\section*{Silanol density of ideal cristobalite faces}

A flat cut through an ideal $\beta$-cristobalite-type SiO$_2$ lattice of cubic parameter $a$, followed by hydroxylation, leaves these numbers of OH groups per area:
\begin{equation}
\sigma_{111}=\frac{4}{\sqrt{3}\,a^{2}}\quad\mbox{(isolated)},\qquad
\sigma_{100}=\frac{4}{a^{2}}\quad\mbox{(geminal pairs)}.
\label{eq:result}
\end{equation}
Here ``isolated'' means one OH on a Si atom, and ``geminal'' means two OH on the same Si atom. The words describe bonding to Si and make no statement about hydrogen bonds between groups. The (111) cut passes through the gap between Si layers that is spanned by one bridge per Si atom.

This guide derives the densities twice and applies them to a stepped surface. At each \textbf{Predict}, cover the lines below it and write down your answer first.

\subsection*{The lattice and the rule for counting}

The Si atoms form two sublattices. The A atoms sit at
\begin{equation}
\mathbf{R}=\frac{a}{2}(u,v,w),\qquad u,v,w\ \mbox{integers},\quad u+v+w\ \mbox{even},
\label{eq:A}
\end{equation}
which is a face-centred cubic lattice. The B atoms sit at $\mathbf{R}+\frac{a}{4}(1,1,1)$. Each A atom is joined to four B atoms through Si--O--Si bridges. Measured from the A atom to the B atom, the four bridge vectors are
\begin{equation}
\begin{array}{ll}
\mathbf{d}_1=\frac{a}{4}(1,1,1), & \mathbf{d}_2=\frac{a}{4}(1,-1,-1),\\[4pt]
\mathbf{d}_3=\frac{a}{4}(-1,1,-1), & \mathbf{d}_4=\frac{a}{4}(-1,-1,1).
\end{array}
\label{eq:d}
\end{equation}
Seen from a B atom, the four vectors are $-\mathbf{d}_1,\dots,-\mathbf{d}_4$.

A bridge counts as cut when the plane separates its two Si atoms. Hydroxylation of a cut bridge follows
\begin{equation}
\mathrm{Si{-}O{-}Si}+\mathrm{H_2O}\longrightarrow \mathrm{Si{-}OH}+\mathrm{HO{-}Si}.
\label{eq:hyd}
\end{equation}

\textbf{Predict.} How many OH groups does one cut bridge give to each of the two new faces?

Equation (\ref{eq:hyd}) puts one OH on each side. The OH density of a face therefore equals the number of cut bridges per area.

\subsection*{Route 1: the surface mesh}

This route finds which Si layer ends the crystal, measures the area belonging to one Si atom in that layer, and counts the bridges that the atom has lost.

\paragraph{The (111) face.} Take the outward normal $\mathbf{n}=(1,1,1)/\sqrt{3}$. The height of an A atom is
\begin{equation}
\mathbf{R}\cdot\mathbf{n}=\frac{a}{2\sqrt{3}}(u+v+w)=kD,\qquad D=\frac{a}{\sqrt{3}},
\label{eq:heights}
\end{equation}
with $k$ an integer, because $u+v+w$ is even. The B atoms lie higher by $\mathbf{d}_1\cdot\mathbf{n}=\sqrt{3}\,a/4=3D/4$.

\textbf{Predict.} Are the Si layers equally spaced along this normal?

They are not. Going up from an A layer at height 0, the next layers are B at $3D/4$ and A at $D$. Wide gaps of $3D/4$ alternate with narrow gaps of $D/4$. The bridge projections show what spans each gap:
\begin{equation}
\mathbf{d}_1\cdot\mathbf{n}=\frac{3D}{4},\qquad
\mathbf{d}_2\cdot\mathbf{n}=\mathbf{d}_3\cdot\mathbf{n}=\mathbf{d}_4\cdot\mathbf{n}=-\frac{D}{4}.
\label{eq:p111}
\end{equation}
One bridge per A atom rises through the wide gap above it, and three descend through the narrow gap below it. A cut in the wide gap is thus the cut through single bonds. The lower crystal ends in an A layer whose atoms have each lost one bridge and kept three.

The remaining task is the area per A atom. Two A atoms in the same layer differ by a vector with $u+v+w=0$. Every such vector is an integer combination of
\begin{equation}
\mathbf{t}_1=\frac{a}{2}(1,-1,0),\qquad \mathbf{t}_2=\frac{a}{2}(0,1,-1),
\label{eq:t111}
\end{equation}
since $(u,v,w)=u(1,-1,0)+(u+v)(0,1,-1)$ when $w=-u-v$. The vectors $\mathbf{t}_1$ and $\mathbf{t}_2$ therefore span a mesh that contains one A atom.

\textbf{Predict.} What is the area of this mesh?

The cross product gives
\begin{equation}
|\mathbf{t}_1\times\mathbf{t}_2|=\frac{a^2}{4}\,|(1,1,1)|=\frac{\sqrt{3}\,a^2}{4}.
\label{eq:area111}
\end{equation}
One OH per mesh gives
\begin{equation}
\sigma_{111}=\frac{1}{\sqrt{3}\,a^2/4}=\frac{4}{\sqrt{3}\,a^2}.
\end{equation}
Each group sits on its own Si atom, so the groups are isolated in the stated sense.

\paragraph{The (100) face.} Now take $\mathbf{n}=(1,0,0)$. The A layers lie at heights $ua/2$ and the B layers at $ua/2+a/4$, so all gaps equal $a/4$. From (\ref{eq:d}), the projections are $+a/4$ for $\mathbf{d}_1$ and $\mathbf{d}_2$, and $-a/4$ for $\mathbf{d}_3$ and $\mathbf{d}_4$.

\textbf{Predict.} How many bridges does a Si atom in the top layer lose? Does it matter whether that layer is A or B?

An A atom has two upward bridges, along $\mathbf{d}_1$ and $\mathbf{d}_2$. A B atom also has two, along $-\mathbf{d}_3$ and $-\mathbf{d}_4$. Either termination leaves two lost bridges per Si atom, hence two OH groups on that atom.

Atoms within one layer differ by vectors with $u=0$ and $v+w$ even. These are integer combinations of $\frac{a}{2}(0,1,1)$ and $\frac{a}{2}(0,1,-1)$, with coefficients $(v+w)/2$ and $(v-w)/2$. The two vectors are perpendicular and each has length $a/\sqrt{2}$, so the mesh area is $a^2/2$. Therefore
\begin{equation}
\sigma_{100}=\frac{2}{a^2/2}=\frac{4}{a^2},
\end{equation}
carried by $2/a^2$ Si atoms per area. This completes the first derivation.

\subsection*{Route 2: sweeping a plane through the bulk}

This route uses no surface mesh. It starts from the number of bridges per volume and asks how often a moving plane cuts them.

\paragraph{Bridges per volume.} The A lattice has the primitive vectors $\frac{a}{2}(0,1,1)$, $\frac{a}{2}(1,0,1)$ and $\frac{a}{2}(1,1,0)$. Their determinant gives a primitive volume $a^3/4$, with one A atom in it.

\textbf{Predict.} How many bridges of the single type $\mathbf{d}_1$ are there per volume?

Each bridge has one A end, and each A atom has one bridge of each type. Every type thus has the number density
\begin{equation}
\nu=\frac{4}{a^3}.
\label{eq:nu}
\end{equation}

\paragraph{The sweep.} Take a large column of crystal with cross-section $S$ and height $H$ along $\mathbf{n}$. Let $N_j(h)$ be the number of type-$j$ bridges cut by the plane at height $h$. As the plane moves up, it cuts a given bridge over a height interval of length $p_j=|\mathbf{d}_j\cdot\mathbf{n}|$. Summing these intervals over all $\nu SH$ bridges gives
\begin{equation}
\int_0^H N_j(h)\,dh=\nu S H\,p_j .
\label{eq:sweep}
\end{equation}
Bridges at the walls and ends of the column change this by an amount that grows more slowly than its volume. For $S$ and $H$ tending to infinity, the mean number of cuts per area is
\begin{equation}
\bar c_j=\nu p_j .
\label{eq:mean}
\end{equation}

\textbf{Predict.} Is this mean already the OH density of a face?

It is a mean over all heights, including those at which the plane misses type $j$. Let $f_j$ be the fraction of heights at which type $j$ is cut. Within one gap the plane cuts the same set of bridges at every height, and lattice translations carry each such gap into the next equivalent one. For the (111) and (100) normals, the layer heights and bridge projections show that each bridge type spans just one gap per period. For these normals the density of cuts is therefore a constant $c_j$ where type $j$ is cut and zero elsewhere, so that
\begin{equation}
c_j=\frac{\nu p_j}{f_j}.
\label{eq:c}
\end{equation}

\paragraph{The (111) face.} The A ends repeat at the spacing $D=a/\sqrt{3}$, and $\mathbf{d}_1$ covers a height $p_1=3D/4$ in each period. Hence $f_1=3/4$. Types 2, 3 and 4 cover the other quarter.

\textbf{Predict.} Put $\nu$, $p_1$ and $f_1$ into (\ref{eq:c}) before reading on.

With $p_1=\sqrt{3}\,a/4$,
\begin{equation}
\sigma_{111}=c_1=\frac{4}{a^3}\cdot\frac{\sqrt{3}\,a}{4}\cdot\frac{4}{3}
=\frac{4}{\sqrt{3}\,a^2}.
\end{equation}
In this gap type 1 alone is cut, and each A atom owns one bridge of type 1. Each terminating Si atom therefore carries one OH.

A check uses the mean over all heights and all four types. From (\ref{eq:mean}), it is
\begin{equation}
\nu\sum_{j=1}^{4}p_j=\frac{4}{a^3}\left(\frac{3D}{4}+3\cdot\frac{D}{4}\right)=\frac{2\sqrt{3}}{a^2}.
\end{equation}
The gap picture must give the same number. The wide gap has density $\sigma_{111}$ over three quarters of the heights. The narrow gap has three bridges per Si atom, hence density $3\sigma_{111}$, over one quarter. The mean is $\frac{3}{4}\sigma_{111}+\frac{3}{4}\sigma_{111}=\frac{3}{2}\sigma_{111}=2\sqrt{3}/a^2$, as required.

\paragraph{The (100) face.} All four types have $p_j=a/4$, and the A ends repeat at the spacing $a/2$.

\textbf{Predict.} What is $f_j$, and how many types does one plane cut?

Each type is cut at half of the heights, so $f_j=1/2$ and $c_j=2/a^2$. Types 1 and 2 span the gap above an A layer, while types 3 and 4 span the gap below it. Any plane between layers cuts two types, and
\begin{equation}
\sigma_{100}=2\cdot\frac{2}{a^2}=\frac{4}{a^2}.
\end{equation}
The two types cut together meet at the same terminating Si atom: at A for types 1 and 2, and at B for types 3 and 4. The OH groups therefore come in geminal pairs. This completes the second derivation.

\subsection*{A stepped surface}

Let a stepped SiO$_2$ surface consist of (111) and (100) facets with total areas $A_{111}$ and $A_{100}$, and let $r=A_{111}/A_{100}$. Assume that facet contributions add, with no separate term for the edges.

\textbf{Predict.} Should the mean density be the plain average of $\sigma_{111}$ and $\sigma_{100}$?

Each density must be weighted by its area:
\begin{equation}
\bar\sigma=\frac{r\,\sigma_{111}+\sigma_{100}}{1+r}
=\frac{4}{a^2}\,\frac{1+r/\sqrt{3}}{1+r}.
\label{eq:step}
\end{equation}
The plain average is recovered at $r=1$. The share of OH groups that belong to geminal pairs is
\begin{equation}
g=\frac{\sigma_{100}}{r\,\sigma_{111}+\sigma_{100}}=\frac{\sqrt{3}}{\sqrt{3}+r}.
\label{eq:g}
\end{equation}
Half of the groups are geminal when $r=\sqrt{3}$.

\textbf{Predict.} Is the geminal share of the hydroxylated Si atoms larger or smaller than $g$?

A geminal Si atom carries two groups, so the (100) facets contribute $\sigma_{100}/2$ Si atoms per area. The share of Si atoms is
\begin{equation}
g_{\mathrm{Si}}=\frac{\sigma_{100}/2}{r\,\sigma_{111}+\sigma_{100}/2}=\frac{\sqrt{3}}{\sqrt{3}+2r},
\end{equation}
which is smaller than $g$ for every $r>0$.

The geminal share is plotted against the area ratio $r$ on a logarithmic axis, once for the OH groups ($g$) and once for the hydroxylated Si atoms ($g_{\mathrm{Si}}$); neither share depends on $a$. Both fall steadily as the (111) facets take over, and $g_{\mathrm{Si}}$ passes one half at half the area ratio at which $g$ does.

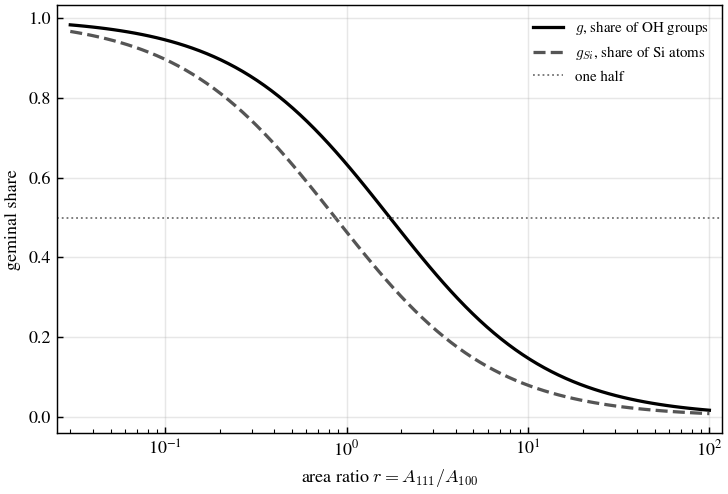

For a numerical example, take a model lattice with the assumed parameter $a=0.72$~nm and the given area ratio $r=3$. The results are:

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\
\hline
$\sigma_{111}$ & 4.45 nm$^{-2}$\\
$\sigma_{100}$ & 7.72 nm$^{-2}$\\
$\bar\sigma$ per facet area & 5.27 nm$^{-2}$\\
$g$, share of OH groups & 0.366\\
$g_{\mathrm{Si}}$, share of Si atoms & 0.224
\end{tabular}
\end{center}

The reference area matters. Suppose the surface has no overhangs and each (111)-type facet has an outward normal at the angle $\theta$ to the (100) normal, with $\cos\theta=1/\sqrt{3}$. Its area projected onto the (100) plane is then $A_{111}/\sqrt{3}$.

\textbf{Predict.} How does the OH density per projected area depend on $r$?

It does not depend on $r$:
\begin{equation}
\frac{\sigma_{111}A_{111}+\sigma_{100}A_{100}}{A_{111}/\sqrt{3}+A_{100}}
=\frac{4}{a^2}\,\frac{r/\sqrt{3}+1}{r/\sqrt{3}+1}=\frac{4}{a^2}.
\end{equation}
Within this model, a count of OH per projected area cannot reveal the facet ratio. The geminal share $g$ can, because (\ref{eq:g}) gives $r=\sqrt{3}\,(1/g-1)$.

\subsection*{What each route assumes}

\paragraph{Both routes.} The Si atoms occupy the ideal sites of (\ref{eq:A}) and its B partner, and each neighbouring pair shares one bridge. The face is flat and unreconstructed. Every cut bridge is hydroxylated by (\ref{eq:hyd}), and no two OH groups condense afterwards. The (111) plane lies in the wide gap. The position of the O atom within a bridge does not enter, because a cut was defined by the two Si atoms.

\paragraph{Route 1.} The terminating layer is a two-dimensional lattice with the stated mesh vectors, and each of its Si atoms has lost the same number of bridges. The route needs the in-plane vectors and the bridges of one atom. It does not use the number of bridges per volume.

\paragraph{Route 2.} The crystal is large enough in all directions for the wall and end terms in (\ref{eq:sweep}) to vanish relative to the volume term. Each bridge type spans one gap per period along the normal, and translation symmetry makes equivalent gaps carry equal densities. Together these turn the mean over heights into the density of one face. The route needs $\nu$, the projections $p_j$ and the fractions $f_j$. It does not use the area or shape of a surface mesh.